## Complete sets of mutually unbiased bases: purity sum rule and entropic bound

### Premises and conventions

Let the Hilbert space have finite dimension $d\ge 2$. For $k=1,\dots,M$ let the vectors $|k,j\rangle$, with $j$ taking $d$ values, form an orthonormal basis, and let $P_{kj}=|k,j\rangle\langle k,j|$. The bases are *mutually unbiased* if

$$
\mathrm{Tr}(P_{kj}P_{lj'})=|\langle k,j|l,j'\rangle|^2=\frac1d\qquad (k\neq l,\ \text{all } j,j').
$$

A state is a density operator $\rho$, with $\rho\ge 0$ and $\mathrm{Tr}\,\rho=1$. Each basis is measured projectively on freshly prepared systems in the same state, so the outcome probabilities are $p_{kj}=\mathrm{Tr}(\rho P_{kj})$. The Shannon entropy of basis $k$ is

$$
H_k=-\sum_j p_{kj}\ln p_{kj},\qquad 0\ln 0:=0,
$$

with natural logarithms, so that entropies are in nats.

### At most $d+1$ bases

The Hermitian operators form a real vector space of dimension $d^2$ with inner product $\mathrm{Tr}(AB)$. The traceless ones form a subspace of dimension $d^2-1$. It contains the operators

$$
Q_{kj}=P_{kj}-\frac{\mathbb 1}{d}.
$$

For $k\ne l$ their inner products are

$$
\mathrm{Tr}(Q_{kj}Q_{lj'})=\frac1d-\frac1d-\frac1d+\frac{d}{d^2}=0 .
$$

Let $V_k$ be the real span of the $d$ operators $Q_{kj}$ at fixed $k$. The spaces $V_k$ are therefore mutually orthogonal.

To find the dimension of $V_k$, suppose $\sum_j c_jQ_{kj}=0$. Then $\sum_j c_jP_{kj}=\bar c\,\mathbb 1$ with $\bar c=\frac1d\sum_j c_j$, and hence $c_j=\bar c$ for every $j$. Conversely, equal coefficients do give zero, because $\sum_jP_{kj}=\mathbb 1$. There is thus one independent linear relation among the $d$ operators, and $\dim V_k=d-1$.

Orthogonal subspaces have dimensions that add, so

$$
M(d-1)\le d^2-1=(d-1)(d+1)\quad\Longrightarrow\quad M\le d+1 .
$$

A set with $M=d+1$ is called *complete*. From here on, a complete set is assumed to exist in the dimension considered.

### The purity sum rule

For a complete set the dimensions of the $V_k$ add up to $d^2-1$, so these spaces together span all traceless Hermitian operators. Hence

$$
\rho-\frac{\mathbb 1}{d}=\sum_{k=1}^{d+1}R_k,\qquad R_k\in V_k .
$$

Every element of $V_k$ has the form $\sum_j c_jQ_{kj}=\sum_j(c_j-\bar c)P_{kj}$. We may therefore write

$$
R_k=\sum_j r_{kj}P_{kj},\qquad \sum_j r_{kj}=0 .
$$

The coefficients follow by taking the trace of the decomposition with $P_{kj}$. A term with $l\neq k$ contributes $\frac1d\sum_{j'}r_{lj'}=0$, and the term $l=k$ contributes $r_{kj}$. The left side gives $p_{kj}-1/d$. Thus

$$
r_{kj}=p_{kj}-\frac1d .
$$

Inserting this and using $\sum_jP_{kj}=\mathbb 1$ for each of the $d+1$ bases yields the reconstruction formula

$$
\rho=\frac{\mathbb 1}{d}+\sum_{k,j}p_{kj}P_{kj}-\frac{d+1}{d}\,\mathbb 1=\sum_{k,j}p_{kj}P_{kj}-\mathbb 1 .
$$

Now take the squared norm of the decomposition. Since $R_k$ and $R_l$ are orthogonal for $k\ne l$,

$$
\mathrm{Tr}\Big(\rho-\frac{\mathbb 1}{d}\Big)^2=\sum_k\mathrm{Tr}\,R_k^2=\sum_{k,j}\Big(p_{kj}-\frac1d\Big)^2 .
$$

The left side equals $\mathrm{Tr}\,\rho^2-1/d$. On the right, each basis gives $\sum_jp_{kj}^2-\frac2d+\frac1d=\sum_jp_{kj}^2-\frac1d$. Therefore

$$
\mathrm{Tr}\,\rho^2-\frac1d=\sum_{k,j}p_{kj}^2-\frac{d+1}{d},
$$

which is the purity sum rule

$$
\boxed{\ \sum_{k=1}^{d+1}\sum_j p_{kj}^2=1+\mathrm{Tr}\,\rho^2\le 2\ }
$$

The inequality holds because the eigenvalues $\lambda_n\ge0$ of $\rho$ satisfy $\sum_n\lambda_n^2\le(\sum_n\lambda_n)^2=1$. Equality requires all products $\lambda_n\lambda_{n'}$ with $n\ne n'$ to vanish, which means that $\rho$ is pure.

### The entropic bound

Define $C_k=\sum_jp_{kj}^2$, which is positive. The function $-\ln x$ is convex for $x>0$, so Jensen's inequality applies to it with any non-negative weights that sum to one. It is used twice.

First, within one basis, take the points $p_{kj}>0$ with the weights $p_{kj}$:

$$
H_k=\sum_{j:\,p_{kj}>0}p_{kj}\,(-\ln p_{kj})\ \ge\ -\ln\sum_jp_{kj}^2=-\ln C_k .
$$

Second, across the bases, take the points $C_k$ with equal weights $1/(d+1)$:

$$
\sum_{k=1}^{d+1}(-\ln C_k)\ \ge\ -(d+1)\ln\Big(\frac{1}{d+1}\sum_{k=1}^{d+1}C_k\Big).
$$

The sum rule replaces $\sum_kC_k$ by $1+\mathrm{Tr}\,\rho^2$. Combining the two steps gives

$$
\boxed{\ \sum_{k=1}^{d+1}H_k\ \ge\ (d+1)\ln\frac{d+1}{1+\mathrm{Tr}\,\rho^2}\ \ge\ (d+1)\ln\frac{d+1}{2}\ }
$$

The last step uses $\mathrm{Tr}\,\rho^2\le1$. The first bound depends on the purity of the state, while the second holds for every state.

### Four bases for the NV spin-1 qutrit

Take the spin-1 of a nitrogen-vacancy (NV) centre as a qutrit, $d=3$, with $S_z$ eigenstates $|m\rangle$, $m=+1,0,-1$. Let $\omega=e^{2\pi\mathrm i/3}$. Basis $k=4$ is the $S_z$ basis itself, and for $k=1,2,3$ define

$$
|k,j\rangle=\frac1{\sqrt3}\sum_{m=-1}^{1}\omega^{jm+km^2}|m\rangle,\qquad j=+1,0,-1 .
$$

*Orthonormality.* For equal $k$ the quadratic phases cancel, and $\langle k,j|k,j'\rangle=\frac13\sum_m\omega^{(j'-j)m}=\delta_{jj'}$.

*Bases 1 to 3 against basis 4.* Each component has modulus $1/\sqrt3$, so each squared overlap is $1/3$.

*Bases 1 to 3 among themselves.* With $s=j'-j$ and $t=l-k$, where $t$ is not a multiple of 3,

$$
\langle k,j|l,j'\rangle=\frac13\Big[1+2\,\omega^{t}\cos\frac{2\pi s}{3}\Big].
$$

If $s$ is a multiple of 3, the bracket is $1+2\omega^t$, with squared modulus $1+4+4\cos(2\pi t/3)=3$. Otherwise it is $1-\omega^t$, with squared modulus $2-2\cos(2\pi t/3)=3$. Both cases give a squared overlap of $3/9=1/3$.

The four bases thus form a complete set, and the state-independent bound reads $\sum_kH_k\ge4\ln2$.

This bound is attained. For $|\chi\rangle=(|{+1}\rangle-|{-1}\rangle)/\sqrt2$ the $S_z$ probabilities are $\frac12,0,\frac12$. In the other three bases,

$$
|\langle k,j|\chi\rangle|^2=\frac16\big|\omega^{-j-k}-\omega^{\,j-k}\big|^2=\frac23\sin^2\frac{2\pi j}{3},
$$

which is $\frac12$ for $j=\pm1$ and $0$ for $j=0$. Each basis has entropy $\ln2$, and the total is $4\ln2$. No larger state-independent lower bound holds for these four bases.

### Numerical illustration

Consider a model preparation of the qutrit,

$$
\rho=v\,|\psi\rangle\langle\psi|+(1-v)\frac{\mathbb 1}{3},\qquad
|\psi\rangle=\sqrt q\,|0\rangle+\sqrt{1-q}\,|{+1}\rangle,
$$

with assumed parameters $q=$ 0.8 and $v=$ 0.9. In the $S_z$ basis the probabilities are

$$
p_{4,+1}=v(1-q)+\frac{1-v}3,\qquad p_{4,0}=vq+\frac{1-v}3,\qquad p_{4,-1}=\frac{1-v}3 .
$$

For $k=1,2,3$ the pure part has $\langle k,j|\psi\rangle=\frac1{\sqrt3}\big(\sqrt q+\sqrt{1-q}\,\omega^{-(j+k)}\big)$. Squaring the modulus and adding the mixed part gives

$$
p_{kj}=\frac13\Big[1+c\cos\frac{2\pi(j+k)}3\Big],\qquad c=2v\sqrt{q(1-q)} .
$$

Each of these bases therefore has one outcome with probability $(1+c)/3$ and two with probability $(1-c/2)/3$. The order of the outcomes changes with $k$, but $C_k$ and $H_k$ do not.

| Basis | Probabilities, largest first | $C_k$ | $H_k$ (nats) |
|---|---|---|---|
| $k=4$ ($S_z$) | 0.753, 0.213, 0.0333 | 0.614 | 0.656 |
| $k=1,2,3$ (each) | 0.573, 0.213, 0.213 | 0.420 | 0.978 |

The purity follows from the definition of $\rho$:

$$
\mathrm{Tr}\,\rho^2=v^2+\frac{2v(1-v)}3+\frac{(1-v)^2}3=\frac{1+2v^2}3 ,
$$

which is 0.8733. The four sums of squares add up to $C_4+3C_1=$ 1.873, in agreement with $1+\mathrm{Tr}\,\rho^2$.

The total entropy is $H_4+3H_1=$ 3.59 nats. The purity-dependent bound is $4\ln[4/(1+\mathrm{Tr}\,\rho^2)]=$ 3.03 nats, and the state-independent bound is $4\ln2=$ 2.77 nats. The model state satisfies both inequalities, and its reduced purity makes the first bound the stronger one.

How closely do the two bounds follow the total entropy as the weight $v$ of the pure part changes? The figure shows all three for the model state with $q=$ 0.8 held fixed. The total entropy and the purity-dependent bound start together at $4\ln3$ for the fully mixed state, $v=0$, then separate as both fall, and the bound approaches the state-independent value $4\ln2$ towards $v=1$ while the total entropy stays clearly above it.

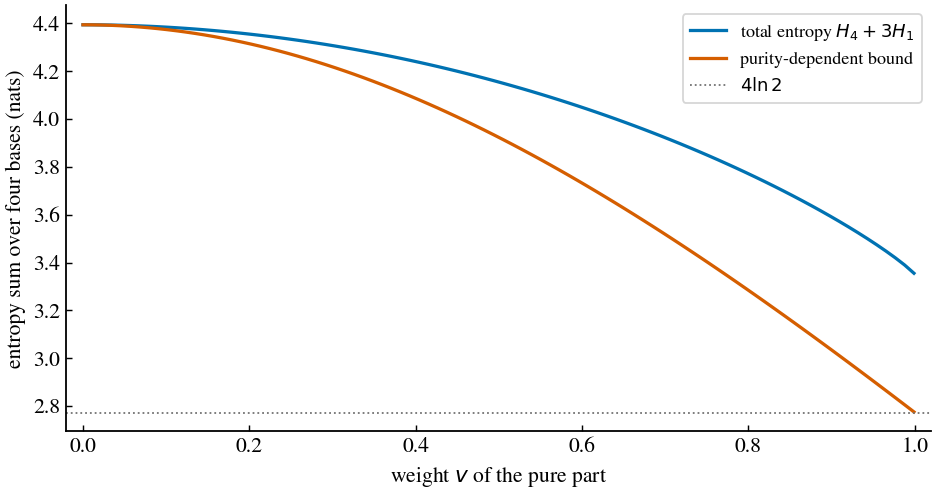

